# Inferring the optimum thickness of a transparent metallic oxide film

## Model and conventions

A transparent electrode has to pass light and carry current in its plane. The Haacke figure of merit combines the two demands in

$$
\phi=\frac{T^{10}}{R_s},
$$

where $T$ is the transmittance at a stated wavelength and $R_s$ is the sheet resistance. Its unit is the siemens.

The system treated here is a model SrVO$_3$ film of thickness $t$ at a vacuum wavelength $\lambda$ of 500 nm. It rests on three premises.

1. Reflection at the interfaces has been divided out of $T$, and the remaining intensity decays as $T=e^{-At}$, with $A$ the absorption coefficient.
2. The current flows uniformly through the thickness, so that $R_s=1/(st)$, with $s$ the conductivity.
3. $A$ and $s$ do not depend on $t$.

The task is to find $A$ and $s$ from readings on films of several thicknesses, and from them the thickness that maximises $\phi$, the value of $\phi$ there, and the errors of both.

## The data

The readings below are made for the exercise and rounded as data are. They describe the model film and are not measurements on SrVO$_3$.

| Film | $t$ (nm) | $T$ | $R_s$ (Ω) |
|---|---|---|---|
| 1 | 6 | 0.956 | 67.9 |
| 2 | 10 | 0.921 | 39.4 |
| 3 | 16 | 0.877 | 25.3 |
| 4 | 24 | 0.829 | 16.4 |
| 5 | 32 | 0.772 | 12.6 |

The errors are specified as follows.

- Each $T$ has an independent Gaussian error of standard deviation $\sigma_T$ = 0.004.
- Each $R_s$ has an independent Gaussian relative error of standard deviation $r$ = 0.02.
- All thicknesses come from one gauge with a common scale error: the true thickness is $(1+\varepsilon)$ times the reading, where $\varepsilon$ has mean zero and standard deviation $g$ = 0.03. It is independent of the other errors.

Errors are propagated to first order unless a second-order term is written out.

## The optimum in terms of the parameters

With the first two premises,

$$
\phi(t)=s\,t\,e^{-10At},\qquad
\frac{d\phi}{dt}=s\,(1-10At)\,e^{-10At}.
$$

The derivative is positive for $t<1/(10A)$ and negative for $t>1/(10A)$. The maximum therefore lies at

$$
t_*=\frac{1}{10A},\qquad T_*=e^{-1/10},\qquad
R_*=\frac{10A}{s},\qquad \phi_*=\frac{s}{10\,e\,A}.
$$

The optimum transmittance, 0.905, contains neither $A$ nor $s$. Every film that obeys the three premises has this same value, while the thickness at which it is reached depends on $A$. The inverse problem thus needs $A$ for $t_*$, and the ratio $s/A$ for $\phi_*$.

## Why the best sample does not settle the question

A direct approach would compute $\phi_i=T_i^{10}/R_i$ for each film and pick the largest.

| Film | $-\ln T_i$ | $R_it_i$ (Ω nm) | $\phi_i$ (mS) |
|---|---|---|---|
| 1 | 0.0450 | 407 | 9.39 |
| 2 | 0.0823 | 394 | 11.1 |
| 3 | 0.131 | 405 | 10.6 |
| 4 | 0.188 | 394 | 9.35 |
| 5 | 0.259 | 403 | 5.97 |

The tenth power magnifies the error of $T$. From $\ln\phi_i=10\ln T_i-\ln R_i$,

$$
\frac{\sigma_{\phi_i}}{\phi_i}=\sqrt{\left(\frac{10\,\sigma_T}{T_i}\right)^2+r^2}.
$$

For film 2 this is 4.78 %, and for film 3 it is 4.98 %. The difference $\phi_2-\phi_3$ is 0.507 mS, with a standard error of 0.751 mS. Since the difference is smaller than its standard error, these readings do not establish which of the two films is better. A fit uses all five films and gives a thickness between the grid points.

## Inferring the absorption coefficient

Define $y_i=-\ln T_i$. The model predicts $y_i=At_i$, a straight line through the origin. An error $\delta T_i$ shifts $y_i$ by $-\delta T_i/T_i$, so the standard deviation of $y_i$ is $\sigma_T/T_i$. The weighted sum of squares is

$$
\chi_T^2(A)=\frac{1}{\sigma_T^2}\sum_i T_i^2\,(y_i-At_i)^2 .
$$

Setting its derivative with respect to $A$ to zero gives

$$
\hat A=\frac{\sum_iT_i^2t_iy_i}{S_2},\qquad S_2=\sum_iT_i^2t_i^2 .
$$

The readings enter this estimator twice, through $y_i$ and through the weights. To find the effect of one error, differentiate with respect to $T_i$:

$$
\frac{\partial\hat A}{\partial T_i}
=\frac{2T_it_i\,(y_i-\hat At_i)-T_it_i}{S_2}.
$$

The first term, which comes from the weights, contains the residual. It vanishes for error-free data and contributes at second order in the errors. To first order,

$$
\delta\hat A=-\frac{1}{S_2}\sum_iT_it_i\,\delta T_i,\qquad
\sigma_A^2=\frac{\sigma_T^2\sum_iT_i^2t_i^2}{S_2^2}=\frac{\sigma_T^2}{S_2}.
$$

The data give

$\hat A$ = 8.02 µm⁻¹, with $\sigma_A$ = 0.110 µm⁻¹.

The relative error $u_A=\sigma_A/\hat A$ is 1.37 %. This is the error at fixed gauge; the scale error $\varepsilon$ is added below.

The absorption coefficient also fixes the extinction coefficient $k$. If the field amplitude decays as $e^{-2\pi kz/\lambda}$ with depth $z$, the intensity decays as $e^{-4\pi kz/\lambda}$, and

$$
k=\frac{A\lambda}{4\pi},
$$

which here equals 0.319.

## Inferring the conductivity

The second premise gives $\ln(R_it_i)=-\ln s$ for every film. A constant relative error in $R_i$ becomes a constant absolute error $r$ in $\ln R_i$. All films then have equal weight, and least squares yields the mean of the logarithms:

$$
\ln\hat s=-\frac1N\sum_i\ln(R_it_i),\qquad
u_s=\frac{\sigma_s}{\hat s}=\frac{r}{\sqrt N},\qquad N=5 .
$$

In the first formula $R_it_i$ is expressed in a chosen unit, and $\hat s$ follows in the inverse unit. The result is $\hat s$ = 2.50 × 10⁶ S/m, with a relative error at fixed gauge of 0.894 %.

## Do the data agree with the model?

Each fit has five readings and one adjusted parameter, which leaves four degrees of freedom. With Gaussian errors and first-order propagation, the minimum of the weighted sum of squares follows the chi-square density $xe^{-x/2}/4$. The probability of a value above $\chi^2$ is

$$
p=\int_{\chi^2}^{\infty}\frac{x}{4}\,e^{-x/2}\,dx
=\left(1+\frac{\chi^2}{2}\right)e^{-\chi^2/2}.
$$

For the transmittances, $\chi_T^2$ = 2.42 and $p$ = 0.659. For the resistances,

$$
\chi_R^2=\frac{1}{r^2}\sum_i\left[\ln(R_it_i)+\ln\hat s\right]^2,
$$

which gives $\chi_R^2$ = 2.55 and $p$ = 0.635. In both cases, more than half of all repetitions under the model would scatter more than these data do. The readings give no reason to reject the premises.

## The inferred optimum and its errors

Inserting the estimates into the formulas for the optimum gives

- $t_*$ = 12.5 nm,
- $R_*$ = 32.1 Ω,
- $\phi_*$ = 11.5 mS.

The gauge error acts differently on these three quantities. Let $A_r$ and $s_r$ be the values that error-free optical and electrical readings would give with the gauge as it stands. The products $At$ and $st$ are fixed by $T$ and $R_s$, so multiplying every thickness by $1+\varepsilon$ changes the parameters to

$$
A=\frac{A_r}{1+\varepsilon},\qquad s=\frac{s_r}{1+\varepsilon}.
$$

The true optimum thickness is therefore $(1+\varepsilon)/(10A_r)$, whereas the ratio $s/A=s_r/A_r$ is unchanged. Since the errors of $T$, $R_s$ and $\varepsilon$ are independent,

$$
\frac{\sigma_{t_*}}{t_*}=\sqrt{u_A^2+g^2},\qquad
\frac{\sigma_{\phi_*}}{\phi_*}=\frac{\sigma_{R_*}}{R_*}=\sqrt{u_A^2+u_s^2}.
$$

The relative errors of $A$ and $k$ are likewise $\sqrt{u_A^2+g^2}$, and that of $s$ is $\sqrt{u_s^2+g^2}$.

| Quantity | Estimate | Relative standard error (%) |
|---|---|---|
| $A$ | 8.02 µm⁻¹ | 3.30 |
| $k$ | 0.319 | 3.30 |
| $s$ | 2.50 × 10⁶ S/m | 3.13 |
| $t_*$ | 12.5 nm | 3.30 |
| $R_*$ | 32.1 Ω | 1.64 |
| $\phi_*$ | 11.5 mS | 1.64 |

The best attainable figure of merit is thus known more closely than the thickness at which it is attained. The cancellation can be made explicit for a single film. Substituting $s=1/(R_st)$ and $A=-\ln T/t$ into $\phi_*$ gives

$$
\phi_*=\frac{1}{10\,e\,R_s\,(-\ln T)},
$$

in which no thickness appears. Film 5 alone yields 11.3 mS. Its relative error is

$$
\sqrt{r^2+\left(\frac{\sigma_T}{T\,(-\ln T)}\right)^2},
$$

which evaluates to 2.83 %. The value from the full fit lies within this single-film standard error.

## What an error in thickness costs

Suppose a film is grown to $t=(1+\delta)t_*$ instead of $t_*$. Since $10At_*=1$,

$$
\frac{\phi}{\phi_*}=(1+\delta)\,e^{-\delta}=1-\frac{\delta^2}{2}+O(\delta^3).
$$

There is no linear term, because $\phi$ is stationary at the optimum. An error distribution with mean zero and standard deviation $\sigma_\delta$ therefore costs, on average, the fraction $\sigma_\delta^2/2$ of $\phi_*$ to second order.

The fitted figure of merit has a flat maximum between the thicknesses of films 2 and 3. The curve shows $\phi(t)=\hat s\,t\,e^{-10\hat At}$ with $\hat A$ = 8.02 µm⁻¹ and $\hat s$ = 2.50 × 10⁶ S/m held fixed. The points are the values $\phi_i$ of the five films, and the vertical line marks $t_*$.

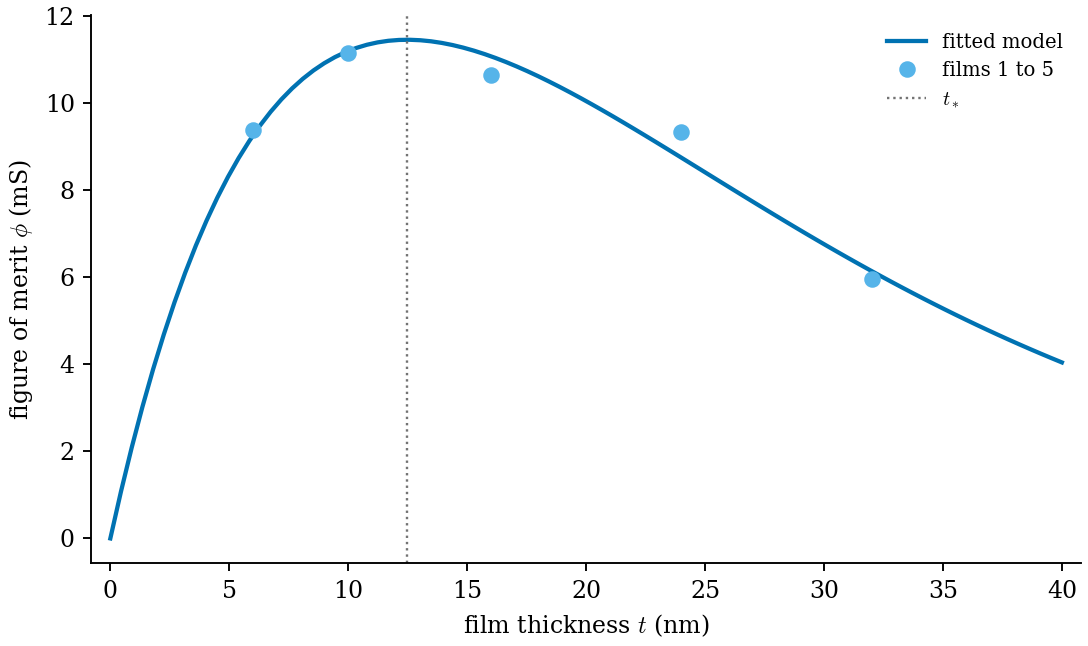

Which $\sigma_\delta$ applies depends on the gauge that controls the new film.

- **Same gauge.** A reading of $1/(10\hat A)$ corresponds to a true thickness of $(1+\varepsilon)/(10\hat A)$. The true optimum contains the same factor $1+\varepsilon$, which cancels. Hence $\sigma_\delta=u_A$, and the mean loss is 0.00942 %.
- **A gauge without scale error.** The factor no longer cancels. Hence $\sigma_\delta=\sqrt{u_A^2+g^2}$, and the mean loss is 0.0544 %.

The transmittance of the new film does respond linearly, but with a small coefficient. From $T=e^{-(1+\delta)/10}$ follows $\delta T/T=-\delta/10$. With the same gauge, its relative standard deviation is 0.137 %.

## Where to measure, and where to build

The thickness that maximises $\phi$ is not the thickness that best reveals $A$. For one film with $x=At$, the relative error of $A$ at fixed gauge is

$$
u_A(x)=\frac{\sigma_T}{T\,(-\ln T)}=\sigma_T\,\frac{e^x}{x},\qquad
\frac{du_A}{dx}=\sigma_T\,\frac{e^x(x-1)}{x^2}.
$$

The minimum lies at $x=1$, or $t=1/A=10\,t_*$. At the Haacke optimum $x=1/10$, and the error is larger than this minimum by the factor

$$
\frac{10\,e^{1/10}}{e}=10\,e^{-9/10},
$$

which equals 4.07. A thin film absorbs so little that a fixed error in $T$ is a large fraction of the absorbed part.

The same effect appears in the fit. Film $i$ contributes the fraction $T_i^2t_i^2/S_2$ of the information $1/\sigma_A^2$. This fraction is 2.49 % for film 1 and 46.2 % for film 5. Under the three premises, the thicker films of the series thus do most to locate the optimum among the thinner ones.

## Testing the reflection correction

The first premise requires that interface losses have been fully divided out. Suppose a factor $B$, independent of thickness, has remained in the data:

$$
T=B\,e^{-At},\qquad y=b+At,\qquad b=-\ln B .
$$

The figure of merit becomes $\phi=B^{10}\,s\,t\,e^{-10At}$. Its maximum stays at $t_*=1/(10A)$, but the transmittance there is now $Be^{-1/10}$, and the maximum of $\phi$ is multiplied by $B^{10}$.

A line forced through the origin misreads the offset as absorption. With $S_1=\sum_iT_i^2t_i$, inserting $y_i=b+At_i$ into the estimator gives the bias

$$
\Delta A=b\,\frac{S_1}{S_2}.
$$

For an assumed factor $B$ = 0.99, the bias is 5.87 % of $\hat A$. This exceeds the statistical error $u_A$, although $B$ differs from unity by one part in a hundred. The thickness would be chosen too small. If $\hat A$ is taken as the true coefficient, the resulting loss in $\phi$ is 0.159 %.

The data can test for such an offset by a fit with both $b$ and $A$ free. Let $S_0=\sum_iT_i^2$ and $D=S_0S_2-S_1^2$. The normal equations are

$$
\begin{pmatrix}S_0&S_1\\S_1&S_2\end{pmatrix}
\begin{pmatrix}\hat b\\\hat A'\end{pmatrix}
=\begin{pmatrix}\sum_iT_i^2y_i\\\sum_iT_i^2t_iy_i\end{pmatrix}.
$$

The covariance matrix of the two estimates is $\sigma_T^2$ times the inverse of the matrix on the left, so that

$$
\sigma_b=\sigma_T\sqrt{\frac{S_2}{D}},\qquad
\sigma_{A'}=\sigma_T\sqrt{\frac{S_0}{D}} .
$$

The fit gives $\hat b$ = −8.21 × 10⁻⁴ with $\sigma_b$ = 0.00417. The intercept is smaller in magnitude than its standard error, so the data are compatible with $B=1$. The slope is $\hat A'$ = 8.06 µm⁻¹, which corresponds to an optimum thickness of 12.4 nm.

Freedom from the offset has a price. The standard error of the slope grows by the factor

$$
\frac{\sigma_{A'}}{\sigma_A}=\sqrt{\frac{S_0S_2}{D}},
$$

which is 2.04 for this series. The line through the origin is the more precise choice when the reflection correction is trusted; the line with a free intercept removes the bias when a constant factor may remain. For these data, the two slopes differ by less than the standard error of the second.